# Control-gate depletion: the abrupt-edge assumption

## Statement

A floating-gate cell has an n-type semiconductor control gate with active donor density $N$, permittivity $\varepsilon_s$ and area $A$ facing the floating gate. The control gate couples to the floating gate through $C_{PP}$, and the total capacitance of the floating gate is $C_T$. The floating gate is neutral and all other electrodes are grounded. The gate bias $V>0$ is counted from flat band, and the floating-gate potential $V_{FG}$ from its value at $V=0$. With

$$a_G=\frac{C_{PP}}{C_T},\qquad C_s=\frac{C_{PP}(C_T-C_{PP})}{C_T},\qquad V_*=\frac{q\varepsilon_sNA^2}{C_s^2},$$

the depletion approximation gives

$$V_{FG}^{(0)}=a_GV_*\left[\sqrt{1+2\,\frac{V}{V_*}}-1\right].$$

**The assumption.** The space-charge layer holds no electrons and ends at an abrupt edge, beyond which the gate is neutral.

**The first correction.** If the electrons follow the local potential and the surface is still strongly depleted, the bias is reduced by a constant voltage $\psi_e$:

$$V_{FG}^{(1)}=a_GV_*\left[\sqrt{1+\frac{2(V-\psi_e)}{V_*}}-1\right],\qquad \psi_e=\frac{kT}{q}\,\frac{F_{3/2}(\eta)}{F_{1/2}(\eta)}.$$

To first order in $\psi_e$,

$$V_{FG}^{(1)}-V_{FG}^{(0)}=-\frac{a_G\psi_e}{\sqrt{1+2\,(V/V_*)}}.$$

Here $\eta$ is the Fermi level in the neutral gate, measured from the band edge in units of $kT$. It follows from $N=N_cF_{1/2}(\eta)$, where $N_c$ is the effective density of states. The Fermi–Dirac integrals are normalised as

$$F_j(\eta)=\frac{1}{\Gamma(j+1)}\int_0^\infty\frac{t^j\,dt}{1+e^{t-\eta}},\qquad \frac{dF_j}{d\eta}=F_{j-1}.$$

## Size in a heavily doped gate

The gate has 2 × 10²⁰ active donors per cubic centimetre and is at 300 K. The model cell has these assumed parameters:

- effective density of states $N_c$: 3 × 10¹⁹ cm⁻³
- relative permittivity of the gate: 12
- dielectric between the gates: relative permittivity 4, thickness 10 nm
- coupling ratio $a_G$: 0.6

The capacitance $C_{PP}$ is that of a parallel plate of area $A$, so $A$ cancels from $V_*$. The results are $V_*=$ 1700 V, $\eta=$ 4.07 and $\psi_e=$ 53.2 mV. This $\psi_e$ is 2.06 times $kT/q$, the value that Boltzmann statistics would give.

The loss of floating-gate potential is $L=a_GV-V_{FG}$. The last column below solves the full charge balance derived in the proof, without dropping the electrons left at the surface.

| $V$ (V) | $L$, abrupt edge (mV) | $L$, first correction (mV) | $L$, full balance (mV) |
|---:|---:|---:|---:|
| 10 | 17.6 | 49.3 | 43.7 |
| 14 | 34.4 | 66.1 | 64.2 |
| 18 | 56.7 | 88.3 | 87.8 |

At 18 V the first correction raises the calculated loss by 55.7 %. The ratio $V_{FG}/V$ changes from 0.5969 to 0.5951. At this bias the correction is thus more than half of the abrupt-edge loss, but less than one hundredth of the floating-gate potential itself.

The gate bias $V$ is varied in the figure, which shows the loss $L$ for the model cell with $N=$ 2 × 10²⁰ cm⁻³, $T=$ 300 K, $a_G=$ 0.6 and a dielectric of 10 nm, the other parameters also being held at the values above. The first correction shifts the abrupt-edge curve upwards by a nearly constant amount. The three points of the full balance lie between the two curves and approach the corrected one as the bias rises.

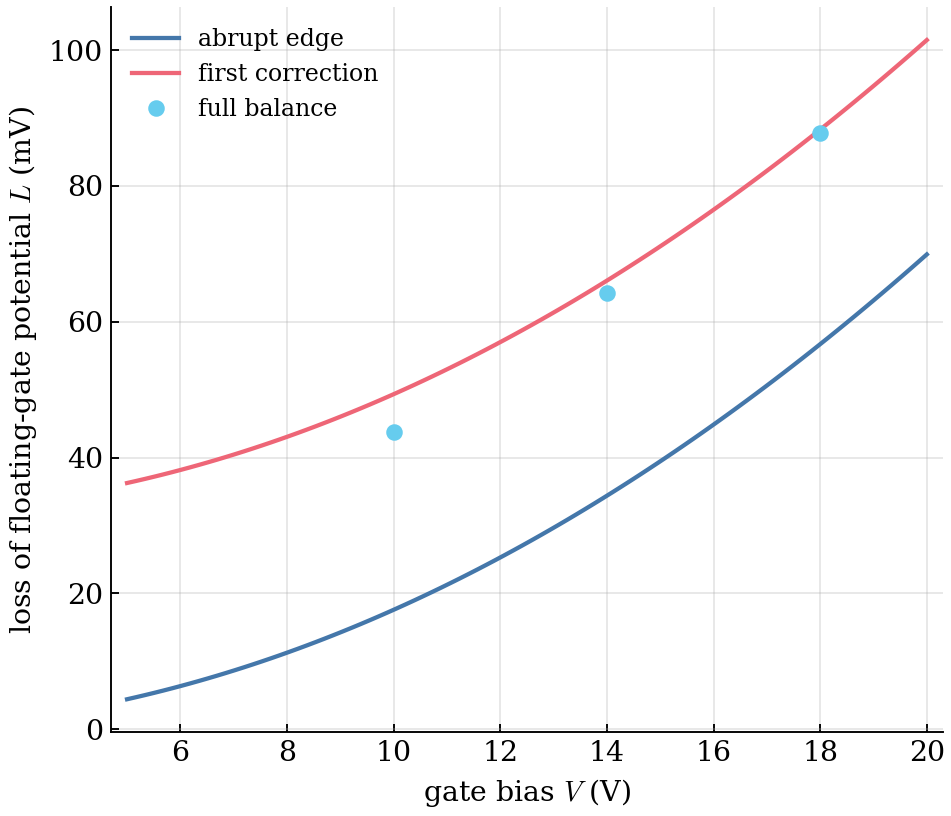

At 10 V the first correction exceeds the whole abrupt-edge loss. There it also overshoots: the electrons left at the surface give back 18 % of $\psi_e$, against 1.4 % at 18 V.

## Proof

**Capacitor network.** Let $\psi_s$ be the potential drop inside the control gate and $u=V-\psi_s$ the potential at its dielectric interface. Neutrality of the floating gate requires

$$C_{PP}(u-V_{FG})=(C_T-C_{PP})V_{FG},$$

so $V_{FG}=a_Gu$. The positive charge in the control gate is

$$Q=C_{PP}(u-V_{FG})=C_su.$$

It follows that $L=a_G\psi_s$. What remains is the relation between $\psi_s$ and $Q$.

**Charge and band bending.** Take a planar gate, thick enough to contain a neutral region, with fully ionised donors and no holes. Let $x$ run from the interface into the gate, and let $\psi(x)\ge0$ be the amount by which the potential lies below that of the neutral region. Poisson's equation reads

$$\frac{d^2\psi}{dx^2}=\frac{q}{\varepsilon_s}\,[N-n(\psi)].$$

Multiplication by $d\psi/dx$ and integration from the neutral region, where $\psi$ and $d\psi/dx$ vanish, gives the field at the interface. By Gauss's law $Q=\varepsilon_sA\,|d\psi/dx|_{x=0}$, hence

$$Q^2=2q\varepsilon_sA^2\left[N\psi_s-\int_0^{\psi_s}n(\psi)\,d\psi\right].$$

**Where the assumption enters.** With an abrupt edge, $n=0$ wherever $\psi>0$, and the integral over $n$ vanishes. Then, with $Q=C_su$,

$$\psi_s=\frac{Q^2}{2q\varepsilon_sNA^2}=\frac{1}{2}\,\frac{u^2}{V_*}.$$

The condition $V=u+\frac{1}{2}u^2/V_*$ has the positive root $u=V_*[\sqrt{1+2\,(V/V_*)}-1]$, and $V_{FG}^{(0)}=a_Gu$.

**Dropping it.** For a parabolic band in local equilibrium,

$$n(\psi)=N_cF_{1/2}\!\left(\eta-\frac{q\psi}{kT}\right).$$

Since $F_{3/2}'=F_{1/2}$, the integral is

$$\int_0^{\psi_s}n\,d\psi=\frac{kT}{q}N_c\left[F_{3/2}(\eta)-F_{3/2}\!\left(\eta-\frac{q\psi_s}{kT}\right)\right]=N(\psi_e-\delta),$$

with the surface term

$$\delta=\frac{kT}{q}\,\frac{F_{3/2}(\eta-q\psi_s/kT)}{F_{1/2}(\eta)}.$$

The full charge balance is therefore

$$V=u+\frac{1}{2}\,\frac{u^2}{V_*}+\psi_e-\delta.$$

**The first correction.** The inequality $1/(1+e^{t-\eta})<e^{\eta-t}$ gives $F_{3/2}(\eta)<e^{\eta}$, and so

$$\delta<\frac{kT}{q}\,\frac{N_c}{N}\,e^{\eta-q\psi_s/kT}.$$

The surface term falls off exponentially with band bending, while $\psi_e$ does not depend on it. For $\delta\ll\psi_e$ the leading correction is the constant $\psi_e$. The quadratic equation is then the earlier one with $V$ replaced by $V-\psi_e$, which gives $V_{FG}^{(1)}$ for $V>\psi_e$. Its derivative with respect to $\psi_e$ at $\psi_e=0$ gives the first-order formula.

**Bounds.** Because $F_{3/2}$ increases with its argument, $0<\delta<\psi_e$ for $\psi_s>0$. The function $u+\frac{1}{2}u^2/V_*$ increases with $u>0$, so the full solution satisfies

$$V_{FG}^{(1)}<V_{FG}<V_{FG}^{(0)}.$$

The two closed forms bracket the solution of the full balance within the stated premises.

**Limits of $\psi_e$.** For $\eta\to-\infty$ both Fermi–Dirac integrals tend to $e^\eta$, and $\psi_e\to kT/q$. For $\eta\to\infty$, $F_j\to\eta^{j+1}/\Gamma(j+2)$, and

$$\psi_e\to\frac{kT}{q}\,\frac{\Gamma(5/2)}{\Gamma(7/2)}\,\eta=\frac{2}{5}\,\frac{kT}{q}\,\eta.$$

In this degenerate limit $\psi_e$ is two fifths of the Fermi energy divided by $q$. At fixed $N_c$ and $T$ it grows with doping, whereas the abrupt-edge drop $Q^2/(2q\varepsilon_sNA^2)$ at fixed charge shrinks as $1/N$. Heavier doping therefore increases the weight of the correction relative to the loss it corrects.